# Gap opened by edge-bond contraction in nominally metallic armchair ribbons

## Statement

An armchair graphene ribbon with $N$ dimer lines is described by one orbital per carbon atom and nearest-neighbour hopping of strength $t>0$. On the dimer bonds of the two edge lines the hopping strength is $t(1+\delta)$. The ribbon is neutral, and $G$ denotes the gap between its filled and empty bands.

**(a)** For $N=3p+2$ with $p=0,1,2,\dots$ the gap vanishes at $\delta=0$. For small $\delta$ at fixed $p$ it is

$$G=\frac{2|\delta|\,t}{p+1}+O(\delta^2).$$

**(b)** For every $N\ge 2$ the gap is nonzero if $-\tfrac12<\delta<1$ and $\delta\neq0$. In this range of $\delta$ no armchair ribbon of the model is metallic.

**(c)** For $N=3p+2$ and small wavenumber $k$ along the ribbon, the two bands next to zero energy are

$$E_\pm(k)=\pm\sqrt{\left(\tfrac32 a t k\right)^2+\left(\frac{\delta t}{p+1}\right)^2},$$

up to terms of second order in the small quantities $ka$ and $\delta$, where $a$ is the bond length.

Part (a) gives the size of the gap in the family that is gapless without edge contraction. Part (b) covers all three families $N=3p$, $3p+1$ and $3p+2$.

## Premises and conventions

1. The orbitals are orthonormal, and their common on-site energy is the zero of energy.
2. The Hamiltonian has the matrix element $-t$ between nearest neighbours and $-t(1+\delta)$ on the edge dimers. All other matrix elements vanish. A contracted edge bond is represented by $\delta>0$. The proofs admit either sign, with $\delta>-1$.
3. There is one electron per orbital, and electrons interact with neither each other nor the lattice vibrations.
4. The ribbon is infinite along $x$. The dimer lines $m=1,\dots,N$ run parallel to $x$, and $N\ge2$. "Metallic" means $G=0$.

The symbol $a$ stands for the bond length of the undistorted geometry. Edge contraction enters through the hopping alone, so the period along $x$ remains $L=3a$.

## Step 1. Reduction to an $N\times N$ matrix

Each line holds one A atom and one B atom per period. An A atom at position $x$ in line $m$ has three neighbours:

- the B atom at $x+a$ in the same line, which is its dimer partner;
- the B atoms at $x-a/2$ in the lines $m+1$ and $m-1$, where these lines exist.

Write the wave function as $e^{ikx}\alpha_m$ on A atoms and $e^{ikx}\beta_m$ on B atoms. Let $\tau_m=1+\delta$ for $m=1$ and $m=N$, and $\tau_m=1$ otherwise. With $\beta_0=\beta_{N+1}=0$, the Schrödinger equation on the A atoms is

$$E\alpha_m=-t\left[\tau_m e^{ika}\beta_m+e^{-ika/2}(\beta_{m+1}+\beta_{m-1})\right].$$

Put $b_m=e^{-ika/2}\beta_m$ and $\kappa=kL/2=3ka/2$. Then

$$E\alpha_m=-t\left[\tau_m e^{i\kappa}b_m+b_{m+1}+b_{m-1}\right].$$

The equation on the B atoms contains the reversed bond vectors. Multiplied by $e^{-ika/2}$, it becomes

$$E b_m=-t\left[\tau_m e^{-i\kappa}\alpha_m+\alpha_{m+1}+\alpha_{m-1}\right],$$

with $\alpha_0=\alpha_{N+1}=0$.

Three real symmetric matrices describe these equations:

- $T$ has entries 1 next to the diagonal and 0 elsewhere;
- $P$ is diagonal, with entries 1 at $m=1$ and $m=N$ and 0 elsewhere;
- $W=1+\delta P$ is positive definite because $\delta>-1$.

With $z=e^{i\kappa}$ the two equations read

$$E\alpha=D\,b,\qquad E\,b=D^\dagger\alpha,\qquad D=-t\,(zW+T).$$

Hence $E^2$ is an eigenvalue of $D^\dagger D$, and the energies are $\pm\sigma_j(\kappa)$, where $\sigma_j$ are the singular values of $D$. The neutral ribbon fills the $N$ lower bands. The highest filled energy is $-\min\sigma_j$ and the lowest empty energy is $+\min\sigma_j$, so

$$G=2\min_{\kappa,\,j}\sigma_j(\kappa).$$

The Brillouin zone $-\pi/L<k\le\pi/L$ corresponds to $-\pi/2<\kappa\le\pi/2$.

## Step 2. The zero mode of the uniform ribbon

Let $N=3p+2$, $\delta=0$ and $\kappa=0$. Then $D=-t(1+T)$. Consider the vector

$$\varphi=\frac{1}{\sqrt{2(p+1)}}\,(1,-1,0,\;1,-1,0,\;\dots,\;1,-1).$$

It has $2(p+1)$ nonzero entries of equal magnitude, so it is normalised. In an interior row, $(1+T)\varphi$ is the sum of three consecutive entries, which is zero. In the first and last rows it is the sum of two entries of opposite sign, which is also zero. Therefore

$$(1+T)\varphi=0,\qquad T\varphi=-\varphi,$$

and the uniform ribbon has $G=0$.

The zero eigenvalue of $1+T$ is simple. The first row of $(1+T)x=0$ fixes $x_2$ in terms of $x_1$, and each later row fixes the next entry. All solutions are thus multiples of one vector.

At $\kappa=0$ the full Hamiltonian consequently has two zero-energy states, $(\varphi,0)$ on the A atoms and $(0,\varphi)$ on the B atoms.

## Step 3. First-order splitting at $k=0$

The edge term changes $D$ by $-t\delta P$ at $\kappa=0$. It connects A atoms with B atoms, so its diagonal elements in the two zero-energy states vanish. The off-diagonal element is $-t\delta w$, where

$$w=\varphi^{T}P\varphi=\varphi_1^2+\varphi_N^2=\frac{1}{2(p+1)}+\frac{1}{2(p+1)}=\frac{1}{p+1}.$$

Degenerate first-order perturbation theory requires the eigenvalues of

$$\begin{pmatrix}0&-t\delta w\\-t\delta w&0\end{pmatrix},$$

which are $\pm t\delta w$. Their separation is $2|\delta|t/(p+1)$.

The same result follows from the real symmetric matrix $W+T=1+T+\delta P$. Its simple eigenvalue zero moves to $\delta w+O(\delta^2)$. Since the singular values of a real symmetric matrix are the magnitudes of its eigenvalues, the smallest singular value at $\kappa=0$ is

$$\sigma_{\min}(0)=\frac{|\delta|t}{p+1}+O(\delta^2).$$

The gap is a minimum over $\kappa$, so this gives an upper bound:

$$G\le 2\sigma_{\min}(0)=\frac{2|\delta|t}{p+1}+O(\delta^2).$$

## Step 4. No smaller gap elsewhere in the zone, to first order

A lower bound valid for every $\kappa$ completes part (a). Define the real symmetric matrix $S=W^{-1/2}TW^{-1/2}$ with eigenvalues $s_j$. Then

$$zW+T=W^{1/2}(z+S)W^{1/2}.$$

Let $\omega=\min(1,1+\delta)$; no eigenvalue of $W$ is smaller than $\omega$. For a unit vector $x$, each factor $W^{1/2}$ reduces the length by at most the factor $\sqrt{\omega}$. The matrix $z+S$ has the orthonormal eigenvectors of $S$ and the eigenvalues $z+s_j$. Hence

$$\lVert(zW+T)x\rVert\ge\omega\min_j|z+s_j|\ge\omega\min_j\bigl||s_j|-1\bigr|.$$

The last inequality is the triangle inequality with $|z|=1$.

The eigenvalues $s_j$ occur in pairs of opposite sign, apart from a possible zero. To see this, let $C$ be diagonal with entries $(-1)^m$. Then $CTC=-T$ and $CWC=W$, so $CSC=-S$. The minimum above can therefore be taken over the nonpositive $s_j$, where $||s_j|-1|=|1+s_j|$. For positive $s_j$ the quantity $|1+s_j|$ is larger than for the partner $-s_j$. It follows that

$$G\ge 2t\,\omega\,g,\qquad g=\min_j|1+s_j|.$$

To expand $g$, use the equivalent eigenvalue equation $Tx=sWx$. At $\delta=0$ it has the simple eigenvalue $s=-1$ with $x=\varphi$. Differentiate with respect to $\delta$ at $\delta=0$, denote the derivative by a prime, and multiply from the left by $\varphi^T$:

$$\varphi^T T x'=s'+s\,\varphi^TP\varphi+s\,\varphi^Tx'.$$

Since $\varphi^TT=-\varphi^T$ and $s=-1$, the terms with $x'$ cancel, and $s'=w$. Thus

$$s=-1+\frac{\delta}{p+1}+O(\delta^2).$$

At fixed $p$ the other eigenvalues stay at a finite distance from $-1$ for sufficiently small $\delta$. Therefore $g=|\delta|/(p+1)+O(\delta^2)$. With $\omega=1+O(\delta)$ the lower bound becomes

$$G\ge\frac{2|\delta|t}{p+1}+O(\delta^2).$$

It agrees with the upper bound of Step 3 to first order. This proves part (a).

## Step 5. All three families

The gap closes at some $\kappa$ if and only if $zW+T$ is singular there. By the factorisation of Step 4, this means that $-z$ is an eigenvalue of $S$. These eigenvalues are real, while $z=e^{i\kappa}$ is real in the zone $-\pi/2<\kappa\le\pi/2$ only at $\kappa=0$, where $z=1$. The condition for a vanishing gap is therefore

$$\det(W+T)=0.$$

Let $d_n$ be the determinant of the $n\times n$ matrix $1+T$. Expansion along the last row gives

$$d_n=d_{n-1}-d_{n-2},\qquad d_0=d_1=1.$$

The sequence starts $1,1,0,-1,-1,0$, and the recurrence implies $d_{n+3}=-d_n$. A determinant is linear in each diagonal entry, so the two additions $\delta$ at the corners yield, for $N\ge2$,

$$\det(W+T)=d_N+2\delta\,d_{N-1}+\delta^2d_{N-2}.$$

Inserting the sequence gives the three cases:

| Family | $\det(W+T)$ | Gap closes for $\delta>-1$ at |
|---|---|---|
| $N=3p$, $p\ge1$ | $(-1)^p(1-\delta^2)$ | $\delta=1$ |
| $N=3p+1$, $p\ge1$ | $(-1)^p(1+2\delta)$ | $\delta=-\tfrac12$ |
| $N=3p+2$, $p\ge0$ | $(-1)^p\,\delta(2+\delta)$ | $\delta=0$ |

None of these zeros lies in $-\tfrac12<\delta<1$ with $\delta\ne0$. At each such $\delta$ the smallest singular value is a continuous, nonzero function of $\kappa$ on the closed zone, so its minimum is positive. This proves part (b).

## Step 6. Bands next to the gap

Let $N=3p+2$, and treat $\kappa$ and $\delta$ as small quantities of the same order. Relative to the uniform ribbon at $\kappa=0$, the matrix $D$ changes by

$$\Delta D=-t\left[(e^{i\kappa}-1)+e^{i\kappa}\delta P\right].$$

Its element between the two zero-energy states is

$$\varphi^T\Delta D\,\varphi=-t\left(i\kappa+\frac{\delta}{p+1}\right)$$

to first order. The $2\times2$ matrix with this off-diagonal element and its complex conjugate has the eigenvalues

$$E_\pm=\pm t\sqrt{\kappa^2+\frac{\delta^2}{(p+1)^2}}.$$

Substitution of $\kappa=3ka/2$ gives part (c). The wavenumber term and the edge term add in quadrature because one is imaginary and the other real. At this order the band edges lie at $k=0$, and the sign of $\delta$ does not affect the energies.

## Numerical illustration: $N=20$ at room temperature

For $N=20$ the relation $N=3p+2$ gives $p=6$, so the uniform ribbon is metallic. The model ribbon has an assumed hopping $t=2.7$ eV and an assumed relative edge change $\delta=0.1$. The first-order gap is

$$G_1=\frac{2|\delta|t}{p+1}=77.1\ \text{meV}.$$

At $300$ K the thermal energy is $k_{\mathrm B}T_{\mathrm{th}}=25.9$ meV, where $T_{\mathrm{th}}$ is the temperature. The ratio is

$$\frac{G_1}{k_{\mathrm B}T_{\mathrm{th}}}=2.98.$$

The bounds of Steps 3 and 4 can also be evaluated without expansion in $\delta$, by diagonalising the $20\times20$ matrices $W+T$ and $S$:

| Quantity | Value in meV |
|---|---|
| Lower bound $2t\omega g$ | 72.9 |
| Upper bound $2\sigma_{\min}(0)$ | 73.8 |
| First-order gap $G_1$ | 77.1 |

The gap of the model lies between the two bounds. The first-order value is above the upper bound, and even the lower bound exceeds the thermal energy.

The first-order gap rises as a straight line and pulls away above both bounds as the edge change $\delta$ grows. The plot shows all three quantities against $\delta>0$ for $N=20$ and $t=2.7$ eV, with the thermal energy at $300$ K as a horizontal line. The gap of the model lies in the narrow strip between the two bounds.

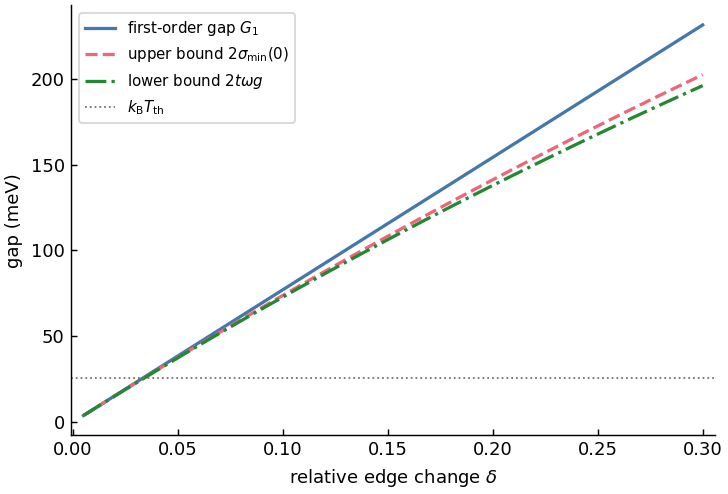

Setting $G_1=k_{\mathrm B}T_{\mathrm{th}}$ gives the edge change at which the first-order gap equals the thermal energy:

$$|\delta|=\frac{(p+1)k_{\mathrm B}T_{\mathrm{th}}}{2t}=0.0335.$$

The spectrum is symmetric about zero, so the chemical potential of the neutral ribbon is zero. With the first-order gap, the Fermi occupation of a state at the lower edge of the empty bands is

$$f=\frac{1}{e^{G_1/(2k_{\mathrm B}T_{\mathrm{th}})}+1}=0.184.$$

In the uniform ribbon the corresponding edge is at zero energy and has occupation $\tfrac12$. The edge contraction thus opens a gap larger than the thermal energy in this model ribbon, while thermal occupation across the gap remains finite.